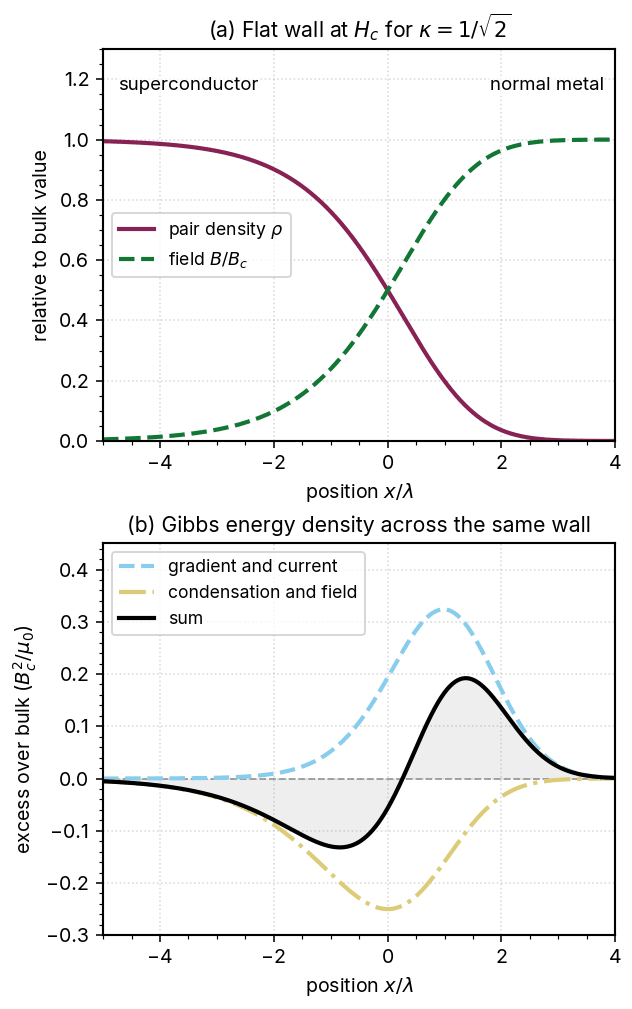

**Tomasz:** Panel (b) shows a wall that costs energy. The black curve is the Gibbs energy density relative to the bulk phases, and its peak rises further above zero than its trough dips below. That's what I'd expect: a boundary between two phases has a surface tension, like water against its vapour.

**Itzel:** I see a wall that costs nothing overall. The energy per area of wall is the grey area, counted with its sign. Height alone doesn't decide it.

**Tomasz:** Then the areas have to cancel. Do they?

**Itzel:** Cut the picture into strips one $\lambda$ wide, centred on the whole numbers; $\lambda$ is the magnetic penetration depth. From $x/\lambda=-4$ to $0$, I read depths of about 0.01, 0.03, 0.08, 0.13 and 0.06. Together that's roughly $-0.3$, in units of $B_c^2\lambda/\mu_0$. Now you read the black curve at 1, 2 and 3.

**Tomasz:** Only three strips that matter, but two of them are tall. Added up, they cancel yours, as closely as I can read. So the trough makes up in width what it lacks in depth.

**Itzel:** And in the Ginzburg-Landau model solved here, the cancellation is exact for this flat wall.

**Tomasz:** I accept the sum, but the trough still bothers me. At the critical field $H_c$, the two bulk phases have equal Gibbs energy. How can a mixture of them be lower than both?

**Itzel:** Look at where the curves cross in panel (a). About half the pair density is left, and about half the field has entered. Now count two costs in units of $B_c^2/\mu_0$: one for missing pairs, one for keeping the field out. The normal metal pays $\tfrac12$ for its missing pairs and nothing for the field. The deep superconductor pays nothing for pairs and $\tfrac12$ for keeping the field out.

**Tomasz:** So halfway, you'd pay half of each, and nothing is gained.

**Itzel:** You would if the costs were linear. Both are quadratic: half the shortfall costs a quarter as much. At the crossing, the bill is

$$\tfrac12\left(\tfrac12\right)^2+\tfrac12\left(\tfrac12\right)^2=\tfrac14,$$

while either bulk phase pays $\tfrac12$. Go straight down from the crossing to the yellow curve and compare.

**Tomasz:** It's at its lowest there, and the depth matches the difference. So being halfway between the phases is a bargain. What stops the whole sample from becoming halfway?

**Itzel:** The cost drawn in light blue. A magnetic field can't pass through a region with pairs for free: it makes currents flow or the pair density vary from place to place, and both cost energy. For the superconductor drawn here, spreading the halfway state over the whole sample would bring a cost that at least cancels the gain. In the wall, the cost doesn't peak under the crossing, though. Its peak lies towards the normal metal.

**Tomasz:** That explains the shape of the black curve. On the superconducting side, the yellow gain arrives before the blue cost has grown much. On the normal side, the cost outlasts the gain.

**Itzel:** Yes. So a surface energy is a competition between a gain and a cost, and its sign isn't fixed in advance. This wall is the tie. It occurs at $\kappa=\lambda/\xi=1/\sqrt2$, where $\xi$ is the coherence length, the scale over which the pair density can change.

**Tomasz:** And if I change $\kappa$?

**Itzel:** The same model gives a wall energy of $+0.338$ at $\kappa=0.5$ and $-0.216$ at $\kappa=1$, in the units we used for the areas. With a positive value, the material avoids making many walls: type I. With a negative one, it gains by making more boundary, so magnetic flux enters finely divided, as vortices: type II.

**Tomasz:** So my water comparison holds only on one side of the tie. On the other side, the "surface tension" is negative, and the superconductor lets the field in by creating as much boundary as it can.

**Itzel:** With a limit: each vortex carries one quantum of flux, so the dividing stops there.